\section{Quadrature addition of input slew and wire slew}

Let $v(t)$ be a voltage divided by its total swing, so that it rises from 0 to 1, and let $g=\mathrm{d}v/\mathrm{d}t$. The area under $g$ is 1. The mean time and the variance of an edge are defined by
\begin{equation}
\mu=\int_{-\infty}^{\infty} t\,g(t)\,\mathrm{d}t,\qquad
\sigma^2=\int_{-\infty}^{\infty}(t-\mu)^2 g(t)\,\mathrm{d}t .
\label{eq:def}
\end{equation}
The subscripts in and out denote the edges at the two ends of the wire. The subscript step denotes the output edge when the input is an ideal step, for which $g$ is a delta function and $\sigma_{\mathrm{in}}=0$. The slew $T$ is the time from one tenth to nine tenths of the swing. The result has two parts:
\begin{equation}
\sigma_{\mathrm{out}}^2=\sigma_{\mathrm{in}}^2+\sigma_{\mathrm{step}}^2,
\label{eq:var}
\end{equation}
and, if $T=k\sigma$ holds with the same $k>0$ for all three edges,
\begin{equation}
T_{\mathrm{out}}=\sqrt{T_{\mathrm{in}}^2+T_{\mathrm{step}}^2}.
\label{eq:slew}
\end{equation}

\subsection{First derivation: superposition in time}

Take a linear, time-invariant net that is at rest before the edge arrives. Its output is the convolution of the input with the impulse response $h$. Differentiation with respect to $t$ gives
\begin{equation}
g_{\mathrm{out}}(t)=\int_{-\infty}^{\infty}h(\tau)\,g_{\mathrm{in}}(t-\tau)\,\mathrm{d}\tau .
\label{eq:conv}
\end{equation}
Because both voltages are divided by their own swings, $\int h\,\mathrm{d}\tau=1$. For an ideal step at $t=0$, equation (\ref{eq:conv}) gives $g_{\mathrm{out}}=h$, so the mean and variance of $h$ are $\mu_{\mathrm{step}}$ and $\sigma_{\mathrm{step}}^2$.

Let $h$ and $g_{\mathrm{in}}$ have absolutely convergent moments up to the second. The order of integration may then be exchanged. With $u=t-\tau$ the mean of the output is
\begin{equation}
\mu_{\mathrm{out}}=\iint (u+\tau)\,h(\tau)\,g_{\mathrm{in}}(u)\,\mathrm{d}u\,\mathrm{d}\tau
=\mu_{\mathrm{in}}+\mu_{\mathrm{step}} .
\end{equation}
Insert this mean into the variance and group the terms:
\begin{equation}
\sigma_{\mathrm{out}}^2=\iint\left[(u-\mu_{\mathrm{in}})+(\tau-\mu_{\mathrm{step}})\right]^2
h(\tau)\,g_{\mathrm{in}}(u)\,\mathrm{d}u\,\mathrm{d}\tau .
\end{equation}
The first square integrates to $\sigma_{\mathrm{in}}^2$, since the area under $h$ is 1. The second integrates to $\sigma_{\mathrm{step}}^2$, since the area under $g_{\mathrm{in}}$ is 1. The cross term is twice the product of two first central moments, and each of these is zero. This proves equation (\ref{eq:var}). Multiplication by $k^2$ turns each variance into a squared slew, and the positive root is equation (\ref{eq:slew}).

\subsection{Second derivation: moments along the wire}

Take a uniform wire of length $L$ with resistance $r$ and capacitance $c$ per unit length. The input voltage is imposed at $x=0$, and the end $x=L$ is open. Ohm's law, $\partial_x v=-r i$, and charge conservation, $\partial_x i=-c\,\partial_t v$, combine to
\begin{equation}
\partial_x^2 v=rc\,\partial_t v,\qquad v(0,t)=v_{\mathrm{in}}(t),\qquad \partial_x v(L,t)=0 .
\label{eq:diff}
\end{equation}
Since $r$ and $c$ do not depend on time, $g(x,t)=\partial_t v$ obeys the same differential equation. Define $M_n(x)=\int t^n g(x,t)\,\mathrm{d}t$. Multiply the equation for $g$ by $t^n$ and integrate by parts over time, with $t^n g$ vanishing at both limits for $n\le 2$:
\begin{equation}
M_0''=0,\qquad M_n''=-n\,rc\,M_{n-1}\quad(n=1,2),\qquad M_n'(L)=0 ,
\label{eq:mom}
\end{equation}
where primes denote derivatives with respect to $x$. From $M_0(0)=1$ and $M_0'(L)=0$ follows $M_0=1$ everywhere. The equation for $n=1$ then gives
\begin{equation}
M_1'(x)=rc\,(L-x).
\end{equation}
The variance at position $x$ is $S(x)=M_2-M_1^2$. Its second derivative is
\begin{equation}
S''=M_2''-2M_1M_1''-2(M_1')^2=-2(rc)^2(L-x)^2 ,
\label{eq:source}
\end{equation}
because $M_2''=-2rcM_1$ cancels $-2M_1M_1''=2rcM_1$. The right-hand side does not contain the input edge. At the open end $S'(L)=M_2'(L)-2M_1(L)M_1'(L)=0$, so one integration gives
\begin{equation}
S'(x)=\int_x^L 2(rc)^2(L-y)^2\,\mathrm{d}y=\frac{2}{3}(rc)^2(L-x)^3 .
\end{equation}
A second integration, from 0 to $L$, with total resistance $R=rL$ and total capacitance $C=cL$, yields
\begin{equation}
S(L)=S(0)+\frac{(RC)^2}{6} .
\label{eq:line}
\end{equation}
For an ideal step $S(0)=0$, hence $\sigma_{\mathrm{step}}^2=(RC)^2/6$. For any other admitted edge $S(0)=\sigma_{\mathrm{in}}^2$, and equation (\ref{eq:line}) is equation (\ref{eq:var}). With the common factor,
\begin{equation}
T_{\mathrm{out}}^2=k^2S(L)=k^2\sigma_{\mathrm{in}}^2+k^2\frac{(RC)^2}{6}
=T_{\mathrm{in}}^2+T_{\mathrm{step}}^2 ,
\end{equation}
which is equation (\ref{eq:slew}).

\subsection{What each route assumes}

\begin{itemize}
\item Both routes assume an initial state of rest, edges normalised to their swings, and finite moments up to the second. For the slew they also assume $T=k\sigma$ with one $k$.
\item The first route assumes linearity, time invariance and a nonzero steady-state gain, which permits the normalisation. It uses no circuit diagram of the net and gives no value for $\sigma_{\mathrm{step}}$.
\item The second route assumes the wire of equation (\ref{eq:diff}): constant $r$ and $c$, no inductance or leakage, an imposed input voltage and an open far end. It uses no impulse response and no convolution, and it supplies $\sigma_{\mathrm{step}}=RC/\sqrt{6}$.
\end{itemize}

The common factor is a separate premise about shape. It is met when $g_{\mathrm{in}}$ and $h$ are both normal densities: their convolution is again normal, and all normal densities have the same ratio of slew to $\sigma$. A linear ramp entering the wire of equation (\ref{eq:diff}) tests the premise for other shapes.

\subsection{A slow ramp into a short metal line}

Let the input be a linear ramp with a slew of 200~ps. Its full duration is $T_0=5T_{\mathrm{in}}/4=250$~ps, and its constant derivative $1/T_0$ gives $\sigma_{\mathrm{in}}=T_0/\sqrt{12}$. The model metal line is 30~$\mu$m long, with an assumed resistance of 100~$\Omega/\mu$m and an assumed capacitance of 0.2~fF/$\mu$m. Then $RC=18$~ps. The numbers below belong to this model.

For a unit step, $1-v$ vanishes at $x=0$, has zero slope at $x=L$ and starts from 1. Its expansion in the functions $\sin[(2n+1)\pi x/(2L)]$ has coefficients $4/[(2n+1)\pi]$, and each term decays at its own rate $\lambda_n$. At the open end
\begin{equation}
s(t)=1-\sum_{n=0}^{\infty}\frac{4(-1)^n}{(2n+1)\pi}\,e^{-\lambda_n t},\qquad
\lambda_n=\frac{(2n+1)^2\pi^2}{4RC} .
\label{eq:step}
\end{equation}
The ramp is a sequence of small steps spread evenly over $T_0$. For $0\le t\le T_0$ its output is therefore
\begin{equation}
v_{\mathrm{out}}(t)=\frac{1}{T_0}\int_0^t s(t')\,\mathrm{d}t'
=\frac{1}{T_0}\left[t-\frac{RC}{2}+RC\,E(t)\right],
\label{eq:ramp}
\end{equation}
\begin{equation}
E(t)=\sum_{n=0}^{\infty}\frac{16(-1)^n}{(2n+1)^3\pi^3}\,e^{-\lambda_n t},\qquad E(0)=\frac12 .
\end{equation}
At $t=T_0$ the output has reached 0.964 of its swing, so both crossings, $t_{1}$ at one tenth and $t_{9}$ at nine tenths, lie within the ramp. Subtracting the two crossing conditions gives
\begin{equation}
T_{\mathrm{out}}=T_{\mathrm{in}}+RC\left[E(t_{1})-E(t_{9})\right].
\label{eq:direct}
\end{equation}
The constant lag $RC/2$ shifts both crossings equally and cancels. The slews from equations (\ref{eq:step}) and (\ref{eq:direct}), and the standard deviations from equation (\ref{eq:var}), are as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
Edge & $\sigma$ (ps) & $T$ (ps) & $T/\sigma$ \\
\hline
Input ramp & 72.17 & 200.00 & 2.771 \\
Step response & 7.35 & 16.22 & 2.207 \\
Output & 72.54 & 200.09 & 2.758 \\
\hline
\end{tabular}
\end{center}

The three ratios differ, so the premise of equation (\ref{eq:slew}) is not met. Inserting the tabulated input and step slews into that equation nevertheless gives 200.66~ps, an increase of 0.66~ps over the input. The direct solution gives an increase of 0.089~ps. Both increases are below one percent of the input slew, but the quadrature rule overstates the increase by a factor of 7.4. The variances of the same three edges satisfy equation (\ref{eq:var}), whose proof does not use the common factor.

The input slew $T_{\mathrm{in}}$ is varied in the plot, which shows the increase $T_{\mathrm{out}}-T_{\mathrm{in}}$ from the quadrature rule and from the direct solution for the same wire, with $RC$ held at 18 ps. Both increases shrink as the ramp becomes slower, but the direct one falls much faster. The factor by which the quadrature rule overstates the increase, seen as the vertical gap on the logarithmic scale, therefore grows with the input slew.

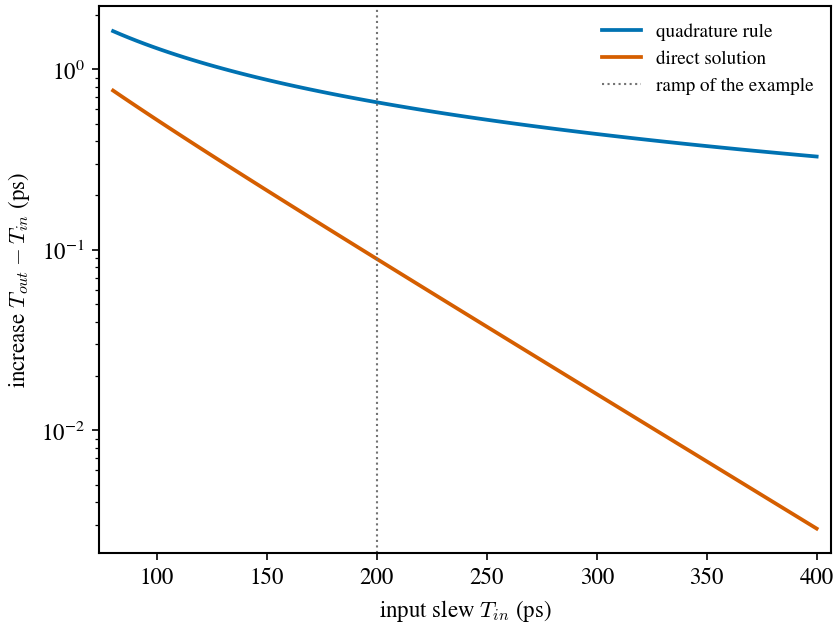

